## Appendix: Ring-field astigmatism of the Offner relay

### Premises and conventions

A flat-panel mirror scanner is modelled as an Offner relay. Light reflects from a concave sphere of radius $R$, then from a convex sphere of radius $r=R/2$, then from the concave sphere again. Both spheres have their centre at $C$. The object point $O$ lies at height $h$ in the plane through $C$ perpendicular to the optical axis, with $0<h<R/2$. The chief ray leaves $O$ parallel to the axis. The setting has $R=$ 2 m and a ring height $h_0=$ 200 mm.

Reflection at a sphere centred on $C$ preserves the distance of the ray from $C$. Every segment of the chief ray therefore passes $C$ at distance $h$, and the angles of incidence obey

$$\sin i_1=\frac{h}{R}\ \text{(concave, both times)},\qquad \sin i_2=\frac{h}{r}\ \text{(convex)}.$$

Coddington's equations give the tangential and sagittal foci of a narrow pencil about the chief ray. For the concave mirror they read

$$\frac1t+\frac1{t'}=\frac{2}{R\cos i},\qquad \frac1s+\frac1{s'}=\frac{2\cos i}{R}.$$

For the convex mirror, $R$ is replaced by $-r$. Distances are measured from the mirror along the chief ray, positive for real objects and real images.

Let $F$ be the foot of the perpendicular from $C$ to a ray segment, extended where necessary. The object lies at $F$ on the first segment, so $t=R\cos i_1$ and hence $t'=R\cos i_1$, which is $F$ on the second segment. At the convex mirror $t=-r\cos i_2$ gives $t'=-r\cos i_2$, again $F$. The third reflection repeats the first. The tangential focus thus lies at $F$ on every segment.

Let $\zeta$ be the distance from $F$ to the sagittal focus, positive in the direction of travel. The astigmatic difference $A=-\zeta_{\text{final}}$ is positive when the tangential focus lies beyond the sagittal one.

### Wrong attempt: the conclusion in line W3 is false

**W1.** At the concave mirror $s=R\cos i-\zeta$ and $s'=R\cos i+\zeta'$. With $\zeta$ and $\zeta'$ of order $h^2$, the sagittal equation to that order becomes

$$i^2+\frac{\zeta-\zeta'}{R}=-i^2,\qquad\text{so}\qquad \zeta'=\zeta+2Ri^2=\zeta+2hi.$$

The same expansion at the convex mirror gives $\zeta'=\zeta-2hi$.

**W2.** To first order $i_1=h/R$ and $i_2=2h/R$. The three contributions add up to

$$\zeta_{\text{final}}=2h\left(\frac hR-\frac{2h}{R}+\frac hR\right)=0,$$

so the third-order astigmatism, the term of $A$ in $h^2$, vanishes.

**W3.** "Therefore $A(h)=0$ at every height, and the whole disc out to 200 mm is usable."

### The symptom

Coddington's equations can be evaluated without expansion at $h=h_0$. The path between the mirrors is $R\cos i_1-r\cos i_2$, and each image serves as the object for the next mirror.

| Reflection | Incidence (degrees) | $t'$ (mm) | $s'$ (mm) |
|---|---:|---:|---:|
| Concave, first | 5.74 | 1989.975 | 2030.587 |
| Convex | 11.5 | -979.796 | -1020.834 |
| Concave, second | 5.74 | 1989.975 | 1989.566 |

The last row contradicts W3: the two final foci are 0.409 mm apart.

### The faulty line

W1 and W2 are correct to order $h^2$. The fault is in W3. Reversing the sign of $h$ leaves $A$ unchanged, so its expansion is

$$A(h)=a_2h^2+a_4h^4+\dots$$

W2 proves $a_2=0$ and says nothing about $a_4$. A vanishing first coefficient does not make the function vanish.

### Mended derivation

Write $\zeta=h\tan\theta$, with $\theta=0$ at the object. At the concave mirror $h=R\sin i$, so

$$s=R\cos i-h\tan\theta=\frac{R\cos(\theta+i)}{\cos\theta}.$$

Try $\theta'=\theta+2i$ for the image:

$$s'=R\cos i+h\tan(\theta+2i)=\frac{R\cos(\theta+i)}{\cos(\theta+2i)}.$$

Then

$$\frac1s+\frac1{s'}=\frac{\cos\theta+\cos(\theta+2i)}{R\cos(\theta+i)}=\frac{2\cos i}{R},$$

which is the sagittal equation. Since $s$ determines $s'$, the trial is the solution. At the convex mirror $s=-(r\cos i+\zeta)$ and $s'=-r\cos i+\zeta'$, and the same algebra gives $\theta'=\theta-2i$.

The three reflections add $2i_1$, $-2i_2$ and $2i_1$ to $\theta$. With $\delta=2i_2-4i_1$ and $r=R/2$,

$$\boxed{A(h)=h\tan\delta,\qquad \delta=2\arcsin\frac{2h}{R}-4\arcsin\frac hR}$$

Inserting $\arcsin x=x+x^3/6+\dots$ gives $\delta=2h^3/R^3+\dots$, and therefore

$$A(h)=\frac{2h^4}{R^3}+\dots$$

The $h^2$ term is absent, as W2 found, and the $h^4$ term remains.

**Correction at one ring height.** For a concentric convex mirror of general radius $r$, the derivation holds with $\delta=2\arcsin(h/r)-4\arcsin(h/R)$. Setting $\delta=0$ at $h_0$ requires $h_0/r=\sin(2\arcsin(h_0/R))$, hence

$$r_*=\frac{R}{2\sqrt{1-h_0^2/R^2}}.$$

To fourth order in $h$ and $h_0$ together, the difference is then

$$A_*(h)=\frac{2h^2(h^2-h_0^2)}{R^3}+\dots$$

The corrected relay has a nonzero third-order term, $-2h_0^2h^2/R^3$, which balances the higher orders at $h_0$.

### Size of the error in the scanner

For $r=R/2$ and $h=h_0$, the closed form gives $A=$ 0.409 mm, and the leading term alone gives 0.400 mm. W3 claimed zero, so the whole of $A$ is its error.

To translate this into usable field, let the receiving plane be the plane through $C$ perpendicular to the axis. The relay is symmetric under rotation about the line $OC$. Rays obtained by rotating the chief ray about this line meet again where the final chief ray crosses it, so the sagittal focus lies in the receiving plane. The tangential focus is then out of focus by $|A|$.

Take an assumed wavelength $\lambda=$ 365 nm and an assumed numerical aperture $\mathrm{NA}=$ 0.1. A defocus $z$ produces the paraxial path difference $z\,\mathrm{NA}^2/2$ at the pupil edge. Allowing a quarter wavelength there sets the limit

$$|A|\le D=\frac{\lambda}{2\,\mathrm{NA}^2},$$

which is 0.0182 mm. "Usable" below means that this condition on astigmatism is met. At the ring height the uncorrected relay exceeds the limit by a factor of 22.4.

For $r=R/2$,

$$\frac{d\delta}{dh}=\frac{4}{\sqrt{R^2-4h^2}}-\frac{4}{\sqrt{R^2-h^2}}>0,$$

and $\delta$ stays below $\pi/3$, so $A$ increases with $h$. It reaches $D$ at $h=$ 92.3 mm. Of the disc that W3 declared usable, 78.7 % of the area fails.

With the convex radius changed from 1000.00 mm to $r_*=$ 1005.04 mm, $A_*$ vanishes at $h_0$. The closed form reaches $-D$ at 195.3 mm and $+D$ at 204.2 mm. The leading form of $A_*$ increases for $h>h_0/\sqrt2$, so to that order these two crossings bound a usable ring, whose width is 8.95 mm. At $h=h_0/\sqrt2$ the closed form gives $A_*=$ −0.101 mm, which lies outside the limit. The correction provides a ring around $h_0$; it does not make the whole disc usable.

The curve of the corrected relay dips below $-D$ at intermediate heights before it returns to zero at $h_0$. Plotted are the closed forms of $A$ and $A_*$ against $h$ for $R=$ 2 m, with $r_*$ held at its value for $h_0=$ 200 mm; the horizontal lines mark the limits $\pm D$ for $\lambda=$ 365 nm and $\mathrm{NA}=$ 0.1. The uncorrected relay stays within the limits near the axis and then leaves them for good.

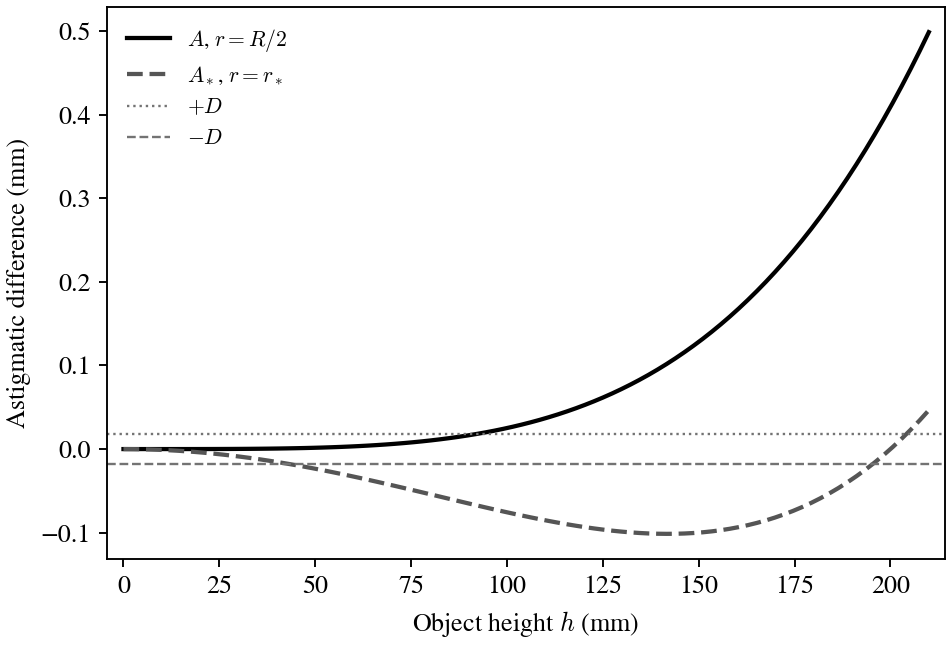

